# Series resonance of a plasma slab between vacuum sheaths

A plasma slab below its plasma frequency has an inductive reactance, while the sheaths that separate it from the electrodes are capacitive. The two reactances cancel at one frequency, which is derived here from the motion of the electrons and Gauss's law.

## Premises and conventions

Two plane, parallel electrodes of area $A$ stand at $x=0$ and $x=g$. A plasma slab of thickness $d$ lies between them. It is separated from the left electrode by a sheath of thickness $s_1$ and from the right electrode by a sheath of thickness $s_2$. With the total sheath thickness $s=s_1+s_2$, the gap is

$$g=s+d. \tag{1}$$

The model rests on these premises.

1. All quantities depend on $x$ and $t$ alone, and the electric field points along $x$. The voltage is the line integral of this field. There is no applied magnetic field.
2. The slab has a uniform electron density $n$. The ions are stationary, and their net charge density $+en$ neutralizes the electrons at rest.
3. The electrons are cold and collisionless: neither a pressure force nor friction acts on them.
4. The sheaths are vacuum. No particles cross them or reach the electrodes.
5. The oscillation is treated to first order in its amplitude. The electron displacement is small compared with $s_1$, $s_2$ and $d$.

The elementary charge is $e>0$ and the electron mass is $m$. Harmonic quantities are real parts of complex amplitudes times $e^{j\omega t}$, with $\omega>0$. The voltage is the potential of the left electrode minus that of the right one,

$$V=\int_0^g E\,dx. \tag{2}$$

The current $I$ is positive when it flows in the $+x$ direction through the gap. The impedance is $Z=V/I=R+jX$, so a positive reactance $X$ is inductive and a negative one is capacitive.

## Response of the slab

Newton's equation for an electron in the slab is

$$m\frac{dv}{dt}=-eE. \tag{3}$$

For harmonic quantities the time derivative becomes a factor $j\omega$, so that

$$v=-\frac{eE}{j\omega m}=\frac{jeE}{m\omega}. \tag{4}$$

The ions carry no current because they are stationary. To first order the particle current density is therefore

$$J=-env=-\frac{j e^2 n}{m\omega}E. \tag{5}$$

The displacement current density is $j\omega\varepsilon_0E$. Adding the two gives the total current density

$$J_{\rm tot}=j\omega\varepsilon_0E-\frac{j e^2n}{m\omega}E
=j\omega\varepsilon_0\varepsilon_pE, \tag{6}$$

where

$$\varepsilon_p=1-\frac{\omega_p^2}{\omega^2},\qquad
\omega_p^2=\frac{e^2n}{\varepsilon_0m}. \tag{7}$$

The slab thus acts as a dielectric of relative permittivity $\varepsilon_p$. For $\omega<\omega_p$ this permittivity is negative: the electron current is opposite in phase to the displacement current and larger than it.

## One current through three layers

Charge conservation and Gauss's law read

$$\frac{\partial\rho}{\partial t}+\frac{\partial J}{\partial x}=0,\qquad
\rho=\varepsilon_0\frac{\partial E}{\partial x}. \tag{8}$$

Inserting the second equation into the first yields

$$\frac{\partial}{\partial x}\left(J+\varepsilon_0\frac{\partial E}{\partial t}\right)=0. \tag{9}$$

The total current density is therefore the same at every $x$. Integrating (9) across a slab face shows that it is also continuous there, with the surface charge of the face included.

The left electrode carries the charge $Q=\varepsilon_0AE(0)$, since the field vanishes inside the metal. No particles reach the electrode, so the external current is $I=dQ/dt$. This equals $A$ times the displacement current density in the sheath, and hence

$$I=AJ_{\rm tot}. \tag{10}$$

In both sheaths $J=0$. Continuity of the total current then gives the same field amplitude $E_s$ in each of them:

$$E_s=\frac{I}{j\omega\varepsilon_0A}. \tag{11}$$

For $\omega\ne\omega_p$, equation (6) gives the slab field

$$E_p=\frac{I}{j\omega\varepsilon_0\varepsilon_pA}. \tag{12}$$

This field is independent of $x$. By (4) all electrons of the slab then have the same velocity, so they move as a rigid body and the interior remains neutral. The oscillating charge sits at the two faces.

## Impedance and its zero

The fields are uniform within each layer, so (2) becomes

$$V=s_1E_s+dE_p+s_2E_s=sE_s+dE_p. \tag{13}$$

The division of $s$ between the two sheaths has dropped out. Inserting (11) and (12) and dividing by $I$ gives

$$Z=\frac{1}{j\omega\varepsilon_0A}\left(s+\frac{d}{\varepsilon_p}\right). \tag{14}$$

Because $1/j=-j$, the resistance is zero and the reactance is

$$X=-\frac{1}{\omega\varepsilon_0A}\left(s+\frac{d\,\omega^2}{\omega^2-\omega_p^2}\right). \tag{15}$$

Over a common denominator the bracket is

$$\frac{s(\omega^2-\omega_p^2)+d\omega^2}{\omega^2-\omega_p^2}
=\frac{g\omega^2-s\omega_p^2}{\omega^2-\omega_p^2}. \tag{16}$$

The reactance can therefore be written as

$$X=-\frac{g}{\omega\varepsilon_0A}\,
\frac{\omega^2-\omega_r^2}{\omega^2-\omega_p^2}, \tag{17}$$

with

$$\boxed{\;\omega_r=\omega_p\sqrt{\frac{s}{s+d}}\;} \tag{18}$$

The numerator of (17) vanishes at $\omega=\omega_r$. For $s>0$ and $d>0$ the root in (18) is smaller than one, so $\omega_r<\omega_p$ and the denominator does not vanish there. The reactance is thus zero at $\omega_r$, and (17) has no other zero at positive finite frequency.

The signs in (17) divide the frequency axis into three ranges:

- For $\omega<\omega_r$, numerator and denominator are both negative, so $X<0$ and the gap is capacitive.
- For $\omega_r<\omega<\omega_p$, they have opposite signs, so $X>0$ and the gap is inductive.
- For $\omega>\omega_p$, both are positive, so $X<0$ and the gap is capacitive again.

At $\omega=\omega_p$ equation (6) gives $J_{\rm tot}=0$ for any finite slab field. The sheath field is then zero as well, and a voltage across the slab drives no current. This is the pole of (17), a parallel resonance, whereas $\omega_r$ is the series resonance.

## Equivalent circuit

Define the sheath capacitance and the vacuum capacitance of the slab by

$$C_s=\frac{\varepsilon_0A}{s},\qquad C_p=\frac{\varepsilon_0A}{d}. \tag{19}$$

The admittance of the slab follows from (12) as

$$Y_p=\frac{I}{dE_p}=j\omega C_p\left(1-\frac{\omega_p^2}{\omega^2}\right)
=j\omega C_p+\frac{1}{j\omega L_p}, \tag{20}$$

where

$$L_p=\frac{1}{\omega_p^2C_p}=\frac{md}{e^2nA}. \tag{21}$$

The slab is a capacitor $C_p$ in parallel with an inductor $L_p$. The inductance contains the electron mass and no magnetic field: it represents the inertia of the electrons. The sheath capacitor $C_s$ is in series with this pair.

The impedance vanishes when $1/Y_p=-1/(j\omega C_s)$, that is, when $Y_p=-j\omega C_s$. With (20) this condition is

$$\omega^2L_p(C_p+C_s)=1. \tag{22}$$

Since $L_p(C_p+C_s)=(1+d/s)/\omega_p^2$, the circuit gives (18) again.

The slope of the reactance at the zero follows from (17). There the derivative of the factor $\omega^2-\omega_r^2$ alone contributes, because every other term retains that vanishing factor. With $\omega_p^2-\omega_r^2=\omega_p^2d/g$,

$$\left.\frac{dX}{d\omega}\right|_{\omega_r}
=\frac{2g}{\varepsilon_0A(\omega_p^2-\omega_r^2)}
=\frac{2g^2}{\varepsilon_0A\,\omega_p^2d}
=2L_p\left(\frac{g}{d}\right)^2. \tag{23}$$

A series circuit of an inductor $L$ and a capacitor has the slope $2L$ at its own resonance. To first order about $\omega_r$ the gap therefore has the reactance of a series circuit with inductance $L_p(g/d)^2$.

## The same frequency from a free oscillation

A zero of the impedance means that current can flow without a voltage. The frequency $\omega_r$ must then be that of a free oscillation between short-circuited electrodes. This can be derived without using the permittivity.

Let all electrons be displaced by $\xi$ in the $+x$ direction. The left face of the slab then carries the uncovered ion charge $+en\xi$ per area, and the right face carries $-en\xi$. Gauss's law at the left face gives

$$E_p-E_s=\frac{en\xi}{\varepsilon_0}. \tag{24}$$

The voltage (13) can be expressed through $E_p$ and $\xi$:

$$V=s\left(E_p-\frac{en\xi}{\varepsilon_0}\right)+dE_p
=gE_p-\frac{ens}{\varepsilon_0}\xi. \tag{25}$$

For short-circuited electrodes $V=0$, so

$$E_p=\frac{en}{\varepsilon_0}\,\frac{s}{g}\,\xi. \tag{26}$$

Newton's equation becomes

$$\frac{d^2\xi}{dt^2}=-\frac{e}{m}E_p=-\omega_p^2\frac{s}{g}\,\xi=-\omega_r^2\xi. \tag{27}$$

The factor $s/g$ shows why the resonance lies below $\omega_p$. Without a change in the sheath field, the displaced electrons would feel the full restoring field $en\xi/\varepsilon_0$. The short circuit lets charge flow between the electrodes, and the field of that charge cancels the fraction $d/g$ of the restoring field.

The energies confirm the balance. Let $\hat E$ be the amplitude of $E_p$. At $V=0$ the sheath field has the amplitude $d\hat E/s$, so the largest electric energy is

$$W_E=\frac{\varepsilon_0A}{2}\left[d\hat E^2+s\left(\frac{d\hat E}{s}\right)^2\right]
=\frac{\varepsilon_0Ad}{2}\,\frac{g}{s}\,\hat E^2. \tag{28}$$

By (4) the velocity amplitude is $e\hat E/(m\omega_r)$, and the largest kinetic energy is

$$W_K=\frac{nAdm}{2}\left(\frac{e\hat E}{m\omega_r}\right)^2
=\frac{\varepsilon_0Ad}{2}\,\frac{\omega_p^2}{\omega_r^2}\,\hat E^2
=W_E. \tag{29}$$

Field and velocity are a quarter period apart. The energy therefore passes completely from the field to the electrons and back, and its sum is constant.

## Sheaths that contain ions

The vacuum premise can be relaxed. Let stationary ions of the same net charge density $en$ fill the whole gap, while the electrons still occupy a slab of thickness $d$. When the electrons are displaced by $\xi$, the left sheath has the thickness $s_1+\xi$ and the right one $s_2-\xi$. No electrons reach an electrode as long as $-s_1<\xi<s_2$.

Gauss's law now gives a field that varies linearly in each sheath:

$$E=E_p-\frac{en}{\varepsilon_0}(s_1+\xi-x)\quad\text{(left)},\qquad
E=E_p+\frac{en}{\varepsilon_0}(x-s_1-\xi-d)\quad\text{(right)}. \tag{30}$$

Integrating over the gap yields

$$V=gE_p+\frac{en}{2\varepsilon_0}\left[(s_2-\xi)^2-(s_1+\xi)^2\right]. \tag{31}$$

The squares of $\xi$ cancel, leaving

$$V=V_0+gE_p-\frac{ens}{\varepsilon_0}\xi,\qquad
V_0=\frac{en}{2\varepsilon_0}(s_2^2-s_1^2). \tag{32}$$

The constant $V_0$ is the direct voltage that holds the electrons at rest at $\xi=0$. The remaining terms are those of (25). The total current, evaluated in the slab, is also unchanged. Hence the alternating voltage and current are related by the same impedance (14), and the resonance is again (18). In this version the relation is linear in $\xi$ without the small-amplitude premise, because one sheath gains the thickness that the other loses.

## Numerical illustration

Consider a CF$_4$ dual-frequency etcher with a slab thickness $d=$ 2.5 cm, a total sheath thickness $s=$ 5 mm and an electron density $n=$ 5 × 10¹⁶ m$^{-3}$. The ion species does not enter, because the ions are stationary in the model. The assumed electrode area is 700 cm², and the assumed drive frequencies are 2 MHz and 60 MHz.

Equation (7) gives the plasma frequency

$f_p=\omega_p/2\pi=$ 2.008 GHz.

The gap is $g=$ 3.0 cm, so the factor in (18) is $\sqrt{s/g}=$ 0.4082. The series resonance lies at

$f_r=\omega_r/2\pi=$ 0.8196 GHz.

The two parts of the reactance are $X_s=-s/(\omega\varepsilon_0A)$ for the sheaths and $X_p=d\omega/[\varepsilon_0A(\omega_p^2-\omega^2)]$ for the slab. Their values are:

| Frequency | $X_s$ (Ω) | $X_p$ (Ω) | $X=X_s+X_p$ (Ω) |
|---|---:|---:|---:|
| 2 MHz | −642 | 0.00319 | −642 |
| 60 MHz | −21.4 | 0.0956 | −21.3 |
| $f_r$ | −1.57 | 1.57 | 0 |

Both drive frequencies lie below $f_r$, so the gap is capacitive at each of them. The resonance is at 13.7 times the higher drive frequency, between its 13th and 14th harmonics. At $f_r$ the sheath and slab reactances cancel, and the sheath field has $d/s=$ 5.0 times the amplitude of the slab field, with the opposite sign.

The sheath reactance $X_s$ and the slab reactance $X_p$ are compared with their sum $X$ as functions of frequency below $f_p$, for $s=$ 5 mm, $d=$ 2.5 cm, $n=$ 5 × 10¹⁶ m$^{-3}$ and $A=$ 700 cm². With rising frequency $X_s$ shrinks in magnitude while $X_p$ grows, so the sum passes from capacitive to inductive at $f_r=$ 0.8196 GHz.

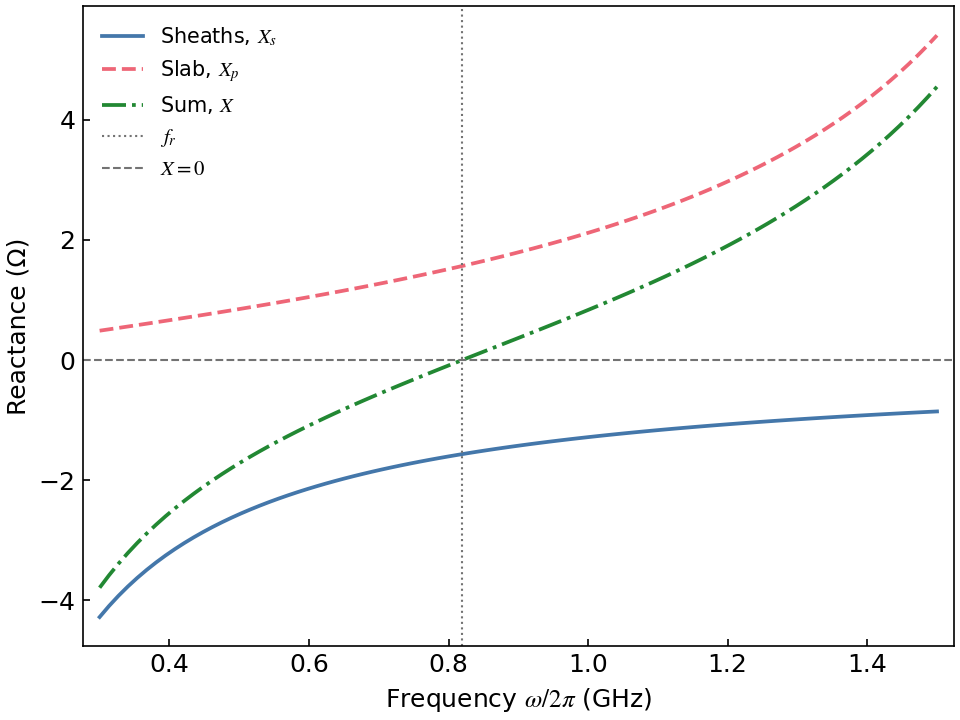

